Dutta–Horn relation

STATEMENT

Let independent fluctuators have relaxation times τ = τ₀ exp(E/kT), with τ₀ fixed. D(E) dE is the temperature-independent variance contributed by barriers between E and E + dE. The noise spectrum S is one-sided, per hertz, with ω = 2πf and ωτ₀ < 1. Put

E₀ = −kT ln(ωτ₀), a = −∂ln S/∂ln ω at fixed T.

If D varies slowly on the scale kT around E₀, then to leading order

S(ω,T) = (2πkT/ω) D(E₀),
a = 1 − [∂ln S/∂ln T − 1]/ln(ωτ₀),

where the temperature derivative is taken at fixed ω.

SMALLEST MODEL

Take a model copper film with a one-parameter barrier density for its relative resistance fluctuations: D(E) = gE for E ≥ 0, and zero otherwise. With z = ωτ₀ and L = −ln z, its spectrum is

S = (2g(kT)²/ω) [πL + 2Ti₂(z)],
Ti₂(z) = Σₙ₌₀^∞ (−1)ⁿ z²ⁿ⁺¹/(2n+1)².

The bracket contains no T, so ∂ln S/∂ln T = 2. The two exponents are

direct: a = 1 + (π − 2 arctan z)/(πL + 2Ti₂(z)),
Dutta–Horn: a = 1 + 1/L.

The second exceeds the first by 2(L arctan z + Ti₂(z))/[L(πL + 2Ti₂(z))], which vanishes as z → 0.

The gap between the two exponents closes as L grows, with the Dutta–Horn value approaching the direct one from above. Both are plotted for the linear barrier density against L = E₀/kT; at fixed L they depend on neither g nor T.

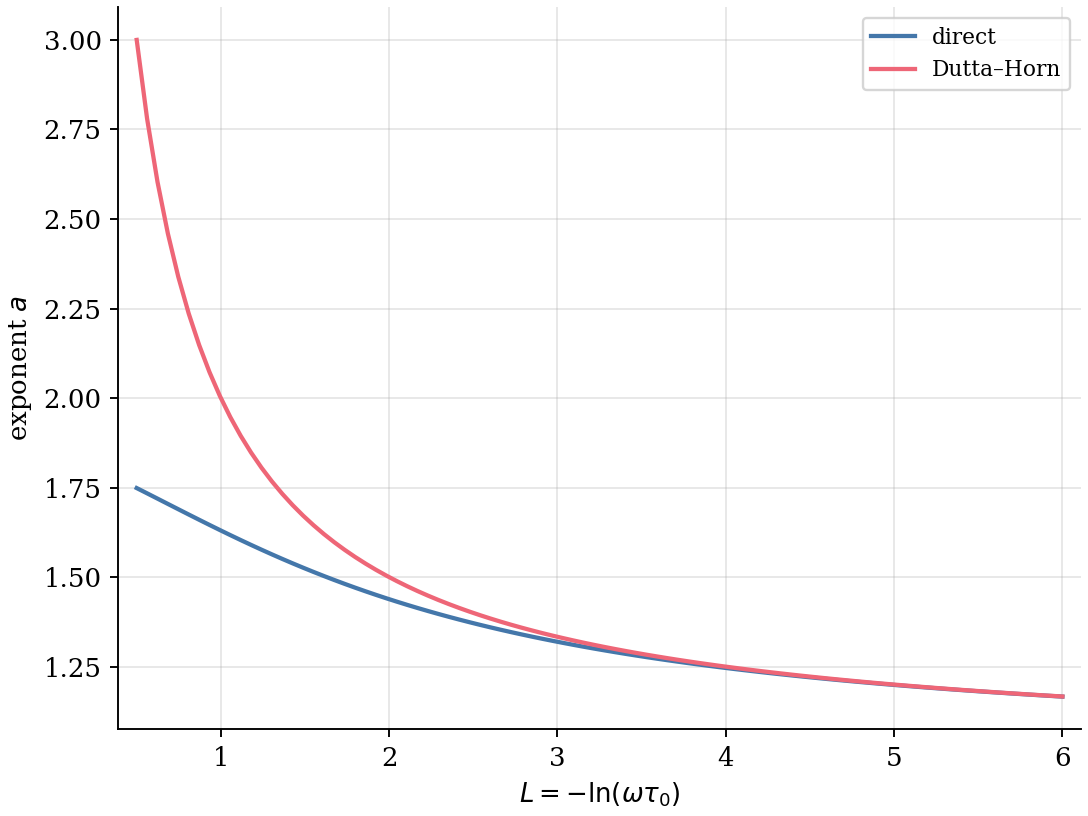

NUMBERS

The model assumes τ₀ = ħ/(kΘ), with the compiled Debye temperature of copper Θ = 343 K (Wikipedia), and an assumed slope g = 10⁻¹⁴ eV⁻². At f = 1 Hz, τ₀ = 2.23 × 10⁻¹⁴ s and L = 29.6.

T (K) | E₀ (eV) | S (Hz⁻¹)
100 | 0.255 | 2.20 × 10⁻¹⁷
300 | 0.765 | 1.98 × 10⁻¹⁶
500 | 1.28 | 5.49 × 10⁻¹⁶

At all three temperatures the direct exponent is 1.0338 and the Dutta–Horn exponent is 1.0338; their difference is 3.11 × 10⁻¹⁵. The leading-order spectrum (2πkT/ω)D(E₀) lies below the model's full spectrum by a fraction 3.01 × 10⁻¹⁵ of the leading-order value.

PROOF

1. Each fluctuator of unit variance has the spectrum 4τ/(1 + ω²τ²). Setting E = E₀ + kTx gives ωτ = eˣ, hence

S = (2kT/ω) ∫ D(E₀ + kTx) sech x dx, over all real x.

2. Write D(E) = D₁f(E/W), s = kT/W and ε = E₀/W. Let s → 0 at fixed ε > 0, with f(ε) > 0, f smooth near ε and polynomially bounded. Define F(ε,s) = ∫ f(ε + sx) sech x dx. Since sech x is even and integrates to π, F = πf(ε) + O(s²). This proves the spectrum formula.

3. At fixed T, dε/d ln ω = −s, so a − 1 = s F_ε/F, where subscripts denote partial derivatives. At fixed ω, ε is proportional to T, so

∂ln S/∂ln T − 1 = (εF_ε + sF_s)/F.

Division by −ln(ωτ₀) = ε/s gives a − 1 + (s²/ε)F_s/F. As F_s = O(s), the added term is O(s³), which proves the exponent formula.

4. For the model, step 1 contains

∫₋ᴸ^∞ (L + x) sech x dx = πL + ∫ᴸ^∞ (u − L) sech u du.

Expanding sech u = 2Σ(−1)ⁿe^(−(2n+1)u) and integrating term by term turns the last integral into 2Ti₂(z). Finally, dTi₂/d ln z = arctan z gives the direct exponent.